# Four angular momenta in an N₂–O₂ channel: 5 coupling schemes or 15?

Dear colleague,

An N₂–O₂ scattering channel has four angular momenta to combine into a total $J$: the rotation $j_1$ of N₂, the rotation $j_2$ of O₂, the orbital momentum $l$ of the relative motion, and the spin $s$ of O₂. Each pairwise combination is a binary tree: the four momenta are its leaves, and every node carries the resultant of its two branches, which is $J$ at the root and an intermediate momentum elsewhere. Two trees count as the same scheme when their states differ by signs alone. I use Condon–Shortley phases throughout.

## A wrong attempt (its answer, 5 schemes, is false)

1. Write the momenta in a row, $j_1\,j_2\,l\,s$.
2. Each coupling scheme is a way of putting brackets into this row.
3. For $N$ momenta the number of bracketings is the Catalan number
$$C_{N-1}=\frac1N\binom{2N-2}{N-1}.$$
4. For $N=4$ this gives 5 schemes:
$$((j_1j_2)l)s,\quad (j_1(j_2l))s,\quad j_1((j_2l)s),\quad j_1(j_2(ls)),\quad (j_1j_2)(ls).$$
5. Neighbours in this list, closed into a ring, differ by one shift of brackets. Two schemes are therefore at most two shifts apart, and no overlap needs more than two 6j symbols.

**Wrong answer:** 5 schemes, and no 9j symbol.

## The symptom

Suppose you label the O₂ molecule by its own total momentum, $j_2$ coupled with $s$. That is a legitimate first step, because the two momenta act on different degrees of freedom. Yet the pair $(j_2s)$ occurs nowhere in the list. Had the row been written $j_1\,l\,j_2\,s$, the pair would be there and $(j_1j_2)$ would be gone. Which schemes are allowed cannot depend on the order in which we write the names.

## The faulty line

Line 2 is at fault. Brackets in one fixed row join neighbours only, whereas vector addition lets any two momenta be joined. The Catalan number counts tree shapes with a fixed order of leaves, and the permutations of the labels are missing.

## The mended derivation

**Counting.** There are $N!$ orders of the leaves and $C_{N-1}$ bracketings of each, so the number of ordered couplings is
$$N!\,C_{N-1}=\frac{(2N-2)!}{(N-1)!}.$$
Exchanging the two branches at a node changes the state by a sign,
$$|(ba)c\rangle=(-1)^{a+b-c}\,|(ab)c\rangle .$$
A tree has $N-1$ nodes and its leaves are distinct, so $2^{N-1}$ ordered couplings belong to one scheme. Since $(2N-2)!=2^{N-1}(N-1)!\,(2N-3)!!$, the number of schemes is $(2N-3)!!$. For $N=4$ there are 120 ordered couplings and 15 schemes.

The number of coupling schemes is plotted on a logarithmic scale against the number of momenta $N$, once for all schemes and once for the bracketings of one fixed row; only the points at whole $N$ are counts, and the lines merely guide the eye. The two counts agree at $N=2$ and then move ever further apart, until at $N=8$ they differ by a factor of 315.

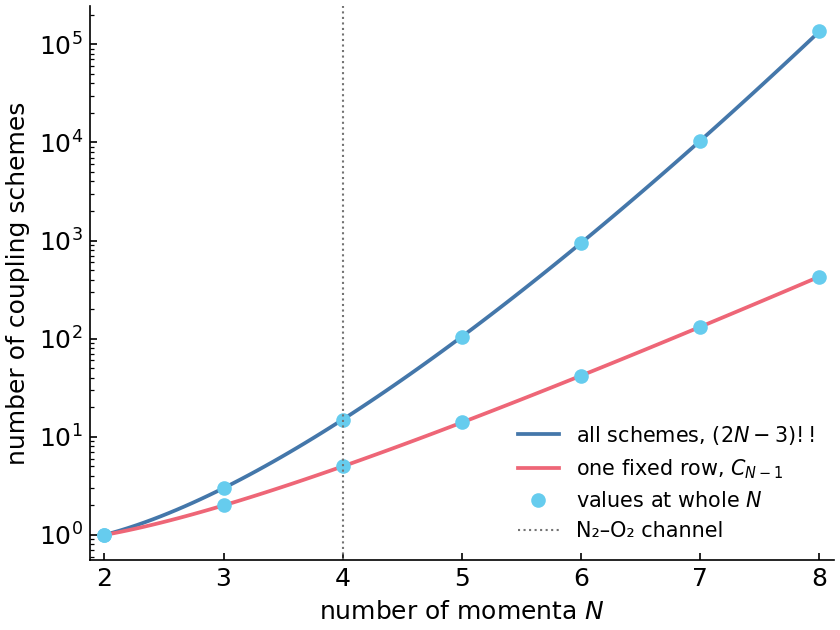

**One rotation, one 6j.** Three subtrees with momenta $a,b,c$ and total $f$ can be joined in three ways. Passing from one way to another is a tree rotation, with the coefficient
$$F^{abc}_f(e,g)=\langle((ab)e\,c)f\,|\,(a(bc)g)f\rangle=(-1)^{a+b+c+f}\sqrt{(2e+1)(2g+1)}\begin{Bmatrix}a&b&e\\c&f&g\end{Bmatrix}.$$

**The general coefficient.** Rotations $X(YZ)\to(XY)Z$ bring any tree to the form $((ab)c)d\ldots$, and rotations $(Xa)b\to(Xb)a$, together with an exchange of the first two leaves, then permute the leaves at will. Any two schemes are thus linked by a path of rotations. Inserting a complete set of states at each stage gives their overlap as a product of one $F$ per rotation and the exchange signs, summed over those intermediate momenta that belong to neither end. The two end schemes contain $N$ leaves, one total and $2(N-2)$ intermediates. Together these are $3(N-1)$ momenta, hence the name $3(N-1)j$ coefficient. Where the schemes share an intermediate, the overlap contains a Kronecker delta in it.

**Distances for $N=4$.** Describe a scheme by the groups of two or three leaves that it joins. There are two such groups in each scheme, and they are compatible, meaning nested or disjoint.

- *One rotation.* It keeps one group and replaces the other, with two choices each time. This gives 4 neighbours at one 6j.
- *Two rotations.* From each neighbour, replacing the group that was kept gives two further schemes, so 8 in all. They are distinct, because two incompatible groups have a single compatible partner in common: $(12),(13)$ share $(123)$; $(12),(134)$ share $(34)$; $(123),(124)$ share $(12)$; the rest follow by relabelling. Both new groups appear in the final scheme, so the overlap is a product of two 6j symbols without a sum.
- *Three rotations.* The remaining 2 schemes lie here, and one intermediate momentum is summed.

For $(j_1j_2)(ls)$ the last two are $(j_1l)(j_2s)$ and $(j_1s)(j_2l)$. To reach the first, take the path
$$(j_1j_2)_p(ls)_q\to((j_1j_2)_p\,l)_k\,s\to((j_1l)_r\,j_2)_k\,s\to(j_1l)_r(j_2s)_t .$$
The three signs are $(-1)^{p+l+s+J}$, $(-1)^{j_2+l+p+r}$ and $(-1)^{r+j_2+s+J}$. By the triangle rules their product is $(-1)^{2k}$, and the overlap is
$$U_{rt}=\sqrt{(2p+1)(2q+1)(2r+1)(2t+1)}\begin{Bmatrix}j_1&j_2&p\\l&s&q\\r&t&J\end{Bmatrix},$$
where the 9j symbol is
$$\sum_k(-1)^{2k}(2k+1)\begin{Bmatrix}p&l&k\\s&J&q\end{Bmatrix}\begin{Bmatrix}j_2&j_1&p\\l&k&r\end{Bmatrix}\begin{Bmatrix}r&j_2&k\\s&J&t\end{Bmatrix}.$$

**What the five bracketings do give.** They form a pentagon of rotations. Going from $((ab)_p\,c)_k\,d$ to $a(b(cd)_q)_h$ by two sides or by three must give the same overlap:
$$F^{pcd}_J(k,q)\,F^{abq}_J(p,h)=\sum_gF^{abc}_k(p,g)\,F^{agd}_J(k,h)\,F^{bcd}_h(g,q).$$
This is the Biedenharn–Elliott identity.

## The size of the error in your channels

The false list has 5 schemes in place of 15, so 10 are missing. Against the ordered couplings it is short by a factor of 24, which is $4!$. Of the 15 pairs of schemes linked by a 9j symbol it contains none.

For the effect on a channel, take a model with assumed quantum numbers $j_1=$ 2, $j_2=$ 1, $l=$ 1, $s=$ 1 and $J=$ 4. Prepare the state $(j_1j_2)_p(ls)_q$ with assumed $p=$ 3 and $q=$ 2. Its weights in the missing scheme $(j_1l)_r(j_2s)_t$ are:

| $r$ | $t$ | weight $U_{rt}^2$ |
|---|---|---|
| 3 | 2 | 0.0278 |
| 2 | 2 | 0.556 |
| 3 | 1 | 0.417 |

The triangle rules admit no other pair $(r,t)$, and the weights sum to 1.

Now suppose someone working from the false list lets its scheme $(j_1j_2)(ls)$ stand in for the missing one, keeping the intermediate values 3 and 2. They would assign weight 1 to the first row. In this model that is too large by a factor of 36.

So if your channels are in $(j_1l)(j_2s)$ while mine are in $(j_1j_2)(ls)$, the conversion between our tables is the 9j coefficient $U_{rt}$.

With best regards,

your theorist